## Residual wafer vibration after a decaying thermal moment

### Problem

A thinned silicon wafer of diameter $2a =$ 200 mm is flat and at rest when a flash heats one face at $t=0$. The resulting thermal moment suddenly imposes an equilibrium curvature $K_0$, which then decays:

$$K_{\rm eq}(t)=K_0e^{-t/\tau},\qquad t\ge 0 .$$

The data are:

- frequency of the bending mode: $f =$ 50 Hz
- decay time of the moment: $\tau =$ 0.5 ms
- initial equilibrium curvature, an assumed value: $K_0 =$ 0.2 m$^{-1}$

Model the wafer as one undamped mode with small slopes, constant stiffness and constant mass. No external force acts on the mode. Its assumed shape, with the centre of mass at rest, is

$$z(r,t)=K(t)\left(\frac{r^2}{2}-\frac{a^2}{4}\right).$$

Find:

1. the curvature amplitude of the vibration that remains after the moment has decayed;
2. the corresponding amplitude of the height difference between edge and centre;
3. the time after which the decaying part of the curvature stays below 1 % of the ringing amplitude.

### Solution

**Equation of motion.** Let $M$ be the modal mass and $S$ the modal stiffness. The kinetic energy is $\tfrac12M\dot K^2$. The elastic energy, apart from a term independent of $K$, is $\tfrac12S(K-K_{\rm eq})^2$. Lagrange's equation, with $\omega^2=S/M$ and $\omega=2\pi f$, gives

$$\ddot K+\omega^2K=\omega^2K_0e^{-t/\tau}.$$

The jump in $K_{\rm eq}$ is finite, so $K$ and $\dot K$ are continuous at $t=0$. The initial conditions are therefore $K(0)=0$ and $\dot K(0)=0$.

**Decaying part.** Inserting $K=Ae^{-t/\tau}$ gives $A(1/\tau^2+\omega^2)=\omega^2K_0$, hence

$$A=K_0\frac{\omega^2\tau^2}{1+\omega^2\tau^2}.$$

**Ringing part.** Adding the free oscillation that satisfies both initial conditions gives

$$K(t)=A\left[e^{-t/\tau}-\cos\omega t+\frac{\sin\omega t}{\omega\tau}\right].$$

As the exponential vanishes, the sine and cosine remain. Their combined amplitude is

$$C=A\sqrt{1+\frac{1}{\omega^2\tau^2}}
=K_0\frac{\omega\tau}{\sqrt{1+\omega^2\tau^2}}.$$

For $\omega\tau\to0$, $C/(K_0\omega\tau)\to1$: slow modes are excited in proportion to $\omega\tau$. For $\omega\tau\to\infty$, $C\to K_0$: fast modes retain the full initial curvature as their amplitude.

The full amplitude ratio $C/K_0$ is compared with the slow-mode estimate $\omega\tau$ and the fast-mode limit 1, all as functions of $\omega\tau$. The full curve follows the estimate at small $\omega\tau$, bends away near $\omega\tau=1$, where the two limiting lines cross, and then approaches the fast-mode limit. The wafer of the problem, at $\omega\tau =$ 0.157, lies on the slow-mode side.

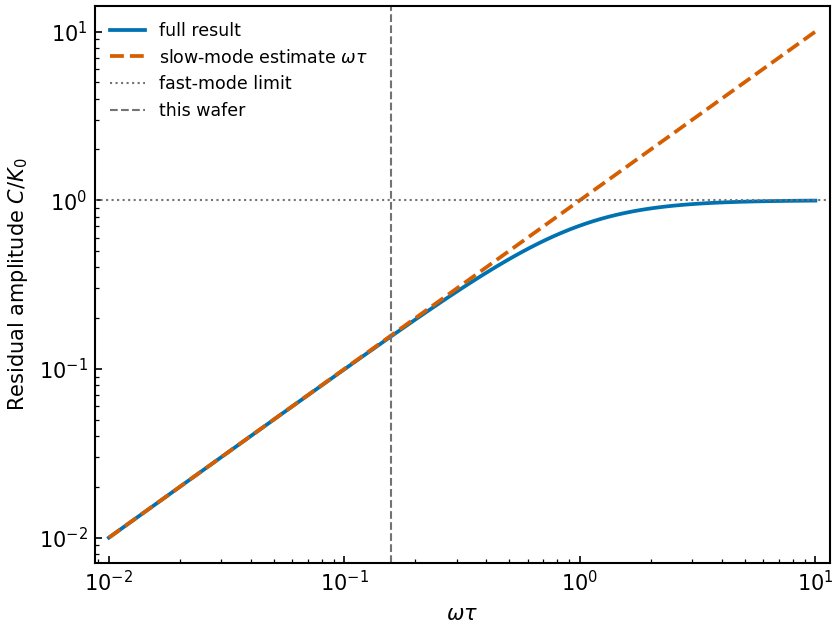

**1. Curvature amplitude.** The angular frequency is $\omega =$ 314 s$^{-1}$, so $\omega\tau =$ 0.157. Thus

$$\frac{C}{K_0}=0.155,\qquad C=0.0310\ \mathrm{m^{-1}}.$$

The slow-mode estimate $K_0\omega\tau$ exceeds this result by the factor $\sqrt{1+\omega^2\tau^2}$, that is, by 1.2 %.

**2. Height amplitude.** The mode shape gives $z(a,t)-z(0,t)=K(t)a^2/2$. With $a =$ 100 mm, the residual amplitude is

$$d=\frac{Ca^2}{2}=0.155\ \mathrm{mm}.$$

The initial equilibrium curvature corresponds to a height difference $K_0a^2/2 =$ 1 mm.

**3. Time to reach free ringing.** The decaying part relative to the ringing amplitude is

$$\frac{Ae^{-t/\tau}}{C}=\frac{\omega\tau}{\sqrt{1+\omega^2\tau^2}}\,e^{-t/\tau}.$$

Setting this ratio equal to $p =$ 1 % yields

$$t_p=\tau\ln\!\left(\frac{\omega\tau}{p\sqrt{1+\omega^2\tau^2}}\right)=1.37\ \mathrm{ms}.$$

The ratio decreases with time, so it stays below $p$ for $t>t_p$. This time is shorter than the vibration period $1/f =$ 20 ms. The thermal moment thus fades within the first cycle, while the undamped mode continues to ring with amplitude $C$.